# Does a finite implant dose change the breakthrough time of a carbon barrier?

**Question**

I am modelling a 30 nm Si:C barrier that lies under a silicon implant of 10¹⁴ cm⁻² and is annealed at 750 °C. Interstitials enter the barrier from the implanted side. Each substitutional carbon atom captures $m$ of them, quickly and irreversibly, so a front separates saturated carbon from fresh carbon. With a fixed free interstitial concentration $C_0$ at the entrance and $C_0\ll mC_s$, I get

$$x_f=\sqrt{\frac{2D_IC_0t}{mC_s}},\qquad t_0=\frac{mC_sL^2}{2D_IC_0}.$$

Here $C_s$ is the substitutional carbon concentration, $D_I$ the diffusivity of free interstitials, $L$ the barrier thickness and $t_0$ the breakthrough time, at which the front reaches the far side.

My model parameters are all assumed: $C_s=$ 10¹⁹ cm⁻³, $m=$ 1, $D_I=$ 10⁻⁹ cm²/s, $C_0=$ 10¹⁵ cm⁻³, and a distance $d=$ 60 nm between the implant damage and the wafer surface. They give $t_0=$ 45 s.

What bothers me is the fixed $C_0$. The implant supplies a finite number of interstitials, and the barrier uses them up. Where does this assumption enter, and how much does it matter here?

---

**Answer**

It enters when the front equation is integrated over time, where $C_0$ is pulled out of the integral. If the entrance concentration falls as the store of interstitials empties, breakthrough comes later. To first order in the consumed share of the store,

$$\boxed{\;t_b=t_0\left[1+\frac{2}{3n}\,\frac{mC_sL}{N_0}\left(1+\frac{3L}{8d}\right)\right]\;}$$

where $N_0$ is the initial number of stored interstitials per area and $n$ is the number of interstitials in each cluster of the store. For your parameters the correction is 23.8 % for $n=1$ and 11.9 % for $n=2$. It vanishes as $n\to\infty$, and that limit is your fixed $C_0$.

## Where the assumption enters

Let $x$ be the depth measured from the barrier entrance, and let $C_e(t)$ be the free interstitial concentration there. Behind the front the carbon is saturated and captures nothing more. At the front, fast capture holds the free concentration at zero.

For $C_e\ll mC_s$ the front moves slowly compared with diffusion across the saturated part. The free profile is then a straight line from $C_e$ to zero, and the flux into the front is $D_IC_e/x_f$. Advancing the front by $dx_f$ consumes $mC_s\,dx_f$ interstitials per area, so

$$mC_s\frac{dx_f}{dt}=\frac{D_IC_e(t)}{x_f}.$$

Up to here nothing requires a constant $C_e$. Separating the variables gives

$$\frac{mC_sL^2}{2}=D_I\int_0^{t_b}C_e(t)\,dt .$$

Breakthrough therefore needs a certain time integral of the entrance concentration. Setting $C_e=C_0$ turns the right side into $D_IC_0t_b$ and returns your formula. This is the step to reopen.

## What sets the entrance concentration

A relation between $C_e$ and the remaining supply is needed. I use a model with these premises:

- The implant damage is a thin sheet at the barrier entrance, in silicon that stays crystalline.
- All implanted silicon atoms stop on the entrance side. All vacancies recombine with interstitials, so each implanted atom leaves one excess interstitial. Hence $N_0$ equals the dose.
- The stored interstitials sit in clusters of one size $n$, which exchange interstitials with the free population fast enough to stay in equilibrium with it.
- Captured interstitials and their carbon atoms stay in place.

Let $B$ be the number of clusters per area. The law of mass action for $n$ free interstitials forming one cluster reads $B=KC_e^{\,n}$, with $K$ fixed at a given temperature. The store then holds $N=nB=nKC_e^{\,n}$ interstitials per area. Dividing by the initial state removes $K$:

$$C_e=C_0\left(\frac{N}{N_0}\right)^{1/n}.$$

The case $n=1$ describes single interstitials bound to fixed traps that are present in excess. For larger $n$ the free concentration responds more weakly to depletion. In the limit $n\to\infty$ it stays at $C_0$ as long as any store remains. So a fixed $C_0$ amounts to a store of very large clusters.

## How much of the store is used

Interstitials leave the sheet in two directions. The barrier takes $D_IC_e/x_f$. The surface lies at distance $d$ on the other side. I treat it as a perfect sink with zero free concentration, and take the same $D_I$ and a steady straight profile there, so it takes $D_IC_e/d$. The balance is

$$\frac{dN}{dt}=-D_IC_e\left(\frac1{x_f}+\frac1d\right).$$

Dividing by the front equation cancels $D_IC_e$:

$$\frac{dN}{dx_f}=-mC_s\left(1+\frac{x_f}{d}\right),
\qquad
N=N_0-mC_s\left(x_f+\frac{x_f^2}{2d}\right).$$

The first term in the last bracket is what the carbon has captured. The second is what the surface has drained in the meantime. Neither depends on the cluster size, because a lower $C_e$ slows both outflows by the same factor.

For your parameters, at breakthrough:

| Share of the initial store | Value (%) |
|---|---|
| captured in the barrier | 30.0 |
| lost to the surface | 7.5 |
| still stored | 62.5 |

This balance leaves out the free interstitials in transit. Since $C_e\le C_0$, the two straight profiles hold at most $C_0(L+d)/2$ per area. That is a fraction 7.2 × 10⁻⁵ of what is still stored at breakthrough.

## The corrected breakthrough time

Put $N(x_f)$ into the front equation and use the scaled position $y=x_f/L$. With

$$u=\frac{mC_sL}{N_0},\qquad g=\frac{L}{2d},$$

the breakthrough time becomes

$$\frac{t_b}{t_0}=2\int_0^1\frac{y\,dy}{\left[1-u\,y(1+gy)\right]^{1/n}},\qquad u(1+g)<1 .$$

The condition says that some store is left when the front arrives. For small $u(1+g)$ the integrand expands as

$$\frac{y}{[1-uy(1+gy)]^{1/n}}=y+\frac{u}{n}\left(y^2+gy^3\right)+\dots$$

The integrals of $y^2$ and $y^3$ from 0 to 1 are $1/3$ and $1/4$, so

$$\frac{t_b}{t_0}=1+\frac{2u}{n}\left(\frac13+\frac g4\right)+\dots
=1+\frac{2u}{3n}\left(1+\frac{3L}{8d}\right)+\dots$$

This is the boxed result.

The factor $2/3$ has a simple meaning. With a fixed supply, the front spends a share $2y\,dy$ of its travel time between $y$ and $y+dy$, because it slows down as the saturated layer thickens. The average of $y$ with this weight is $2/3$. Without surface loss, the time-averaged depletion is therefore two thirds of the final depletion $u$, and the cluster law passes on a fraction $1/n$ of it to the free concentration.

In the same order, and again without surface loss, the front itself follows

$$x=x_f\left(1-\frac{mC_s\,x_f}{3nN_0}\right),\qquad x_f=\sqrt{\frac{2D_IC_0t}{mC_s}} .$$

To see this, write the time needed to reach $x$ as a condition on $x_f$, namely $x^2\left[1+2mC_sx/(3nN_0)\right]=x_f^2$, and solve to first order in the correction.

## How large it is in your case

Your barrier has $u=$ 0.300 and $g=$ 0.250. The table gives the increase of the breakthrough time over $t_0$, from the first correction and from the full integral. "Sealed" means no loss to the surface, $d\to\infty$.

| $n$ | Sealed, first (%) | Sealed, full (%) | With surface, first (%) | With surface, full (%) | $t_b$, with surface, full (s) |
|---|---|---|---|---|---|
| 1 | 20.0 | 25.9 | 23.8 | 33.0 | 59.9 |
| 2 | 10.0 | 12.1 | 11.9 | 15.1 | 51.8 |
| 4 | 5.0 | 5.9 | 5.9 | 7.3 | 48.3 |
| $\infty$ | 0 | 0 | 0 | 0 | 45 |

The first correction lies below the full one in every finite row. This follows from the binomial series of $(1-w)^{-1/n}$, whose terms are all positive for $0<w<1$. In the sealed case the next term of $t_b/t_0$ is

$$\frac{1}{4n}\left(1+\frac1n\right)u^2 .$$

For $n=1$ it adds 4.5 percentage points to the sealed first correction. The sealed integral for $n=1$ also has a closed form,

$$\frac{t_b}{t_0}=\frac{2}{u^2}\left[-\ln(1-u)-u\right].$$

The relative correction contains neither $D_I$ nor $C_0$. In this model the anneal temperature acts through $D_I$, $K$ and the resulting $C_0$, so at given $n$ it changes $t_0$ and leaves the percentages alone. What counts for them is the barrier's capacity $mC_sL$ compared with the dose, and the ratio $L/d$.

The increase of the breakthrough time over $t_0$ is plotted against $C_s$ for $n=1$ and $n=2$, with surface loss and with $L=$ 30 nm, $d=$ 60 nm, $m=$ 1 and a dose of 10¹⁴ cm⁻² held fixed. The first correction follows the full integral at low carbon concentration and falls further below it as $C_s$ rises, more strongly for $n=1$ than for $n=2$.

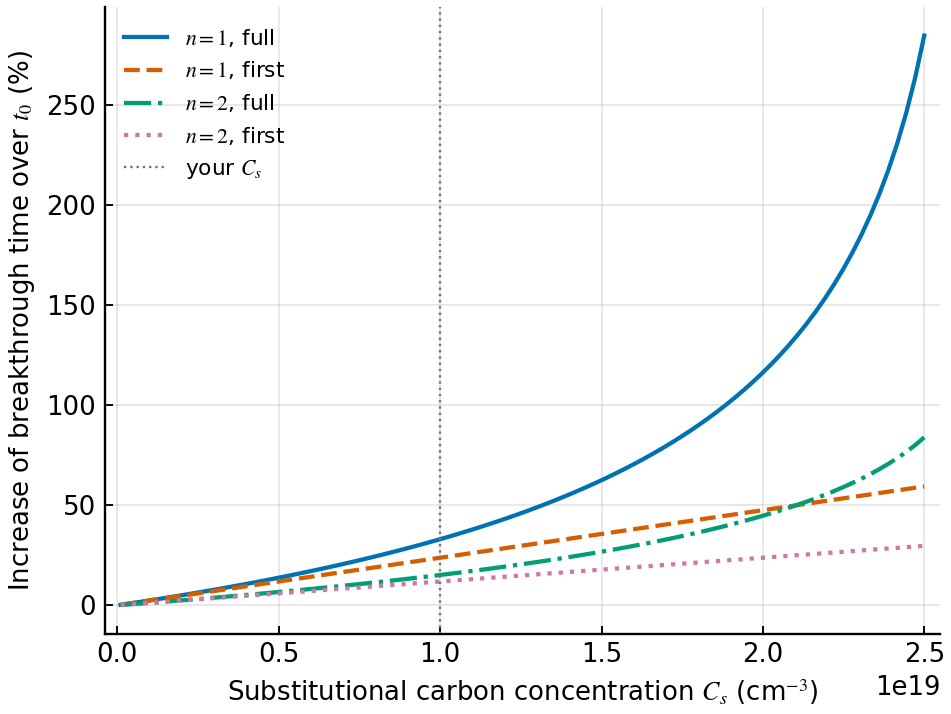

## When the barrier never breaks through

The fixed-$C_0$ formula assigns a finite breakthrough time to every barrier. The interstitial balance does not. The front cannot reach the far side if

$$mC_s\left(L+\frac{L^2}{2d}\right)>N_0 ,$$

because the store is then empty before the last carbon is saturated. For your thickness, dose, $m$ and $d$, this happens above $C_s=$ 2.67 × 10¹⁹ cm⁻³. With a sealed surface the limit is 3.33 × 10¹⁹ cm⁻³.

Put the other way round, at your carbon concentration the front can penetrate at most

$$x_{\max}=d\left[\sqrt{1+\frac{2N_0}{mC_sd}}-1\right],$$

which is 64.9 nm. Your barrier is thinner than that, so it does break through.

The approach to the limit depends on the clusters. Take a sealed store with $u=1$, which holds as many interstitials as the barrier can capture. For $n=1$ the closed form above diverges, so the front creeps towards the far side without arriving in finite time. For $n>1$ the integral converges:

$$\frac{t_b}{t_0}=\frac{2n^2}{(n-1)(2n-1)}\qquad(u=1,\ d\to\infty).$$

This gives $8/3$ for $n=2$ and tends to 1 as $n\to\infty$.

## Could the condition $C_0\ll mC_s$ be the weaker point?

You also used $C_0\ll mC_s$ to replace the free profile by a straight line. To compare the two assumptions, keep the entrance concentration fixed and solve the time-dependent diffusion equation behind the front. The similarity solution is

$$C=C_0\left[1-\frac{\operatorname{erf}\!\left(x/\sqrt{4D_It}\right)}{\operatorname{erf}\lambda}\right],\qquad x_f=2\lambda\sqrt{D_It}.$$

It equals $C_0$ at the entrance and zero at the front. The capture balance $mC_s\,dx_f/dt=-D_I\,\partial C/\partial x$ at $x=x_f$ fixes $\lambda$:

$$\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon,\qquad \varepsilon=\frac{C_0}{mC_s}.$$

For small $\lambda$ the left side is $2\lambda^2\left(1+\tfrac23\lambda^2+\dots\right)$. Hence $2\lambda^2=\varepsilon(1-\varepsilon/3+\dots)$, and

$$t_b=\frac{L^2}{4\lambda^2D_I}=t_0\left(1+\frac{\varepsilon}{3}+\dots\right).$$

Your parameters give $\varepsilon/3=$ 0.0033 %. That is smaller than every finite-$n$ correction in the table. Between these two assumptions, the fixed entrance concentration is the one to repair for those stores.

## Using the result

For a quick estimate, compute $u=mC_sL/N_0$ first. If $u(1+L/2d)$ exceeds 1, the front stops inside the barrier. If it is small compared with 1, multiply $t_0$ by the boxed bracket. For other values below 1, evaluate the integral.

You can also ask how little carbon keeps the first correction below a chosen tolerance $\tau$:

$$C_s<\frac{3n\tau N_0}{2mL\left(1+3L/8d\right)} .$$

For $\tau=$ 5 % and $n=1$, your geometry and dose give $C_s<$ 2.11 × 10¹⁸ cm⁻³. Your assumed carbon concentration is above this bound, so with an $n=1$ store the finite dose belongs in the estimate.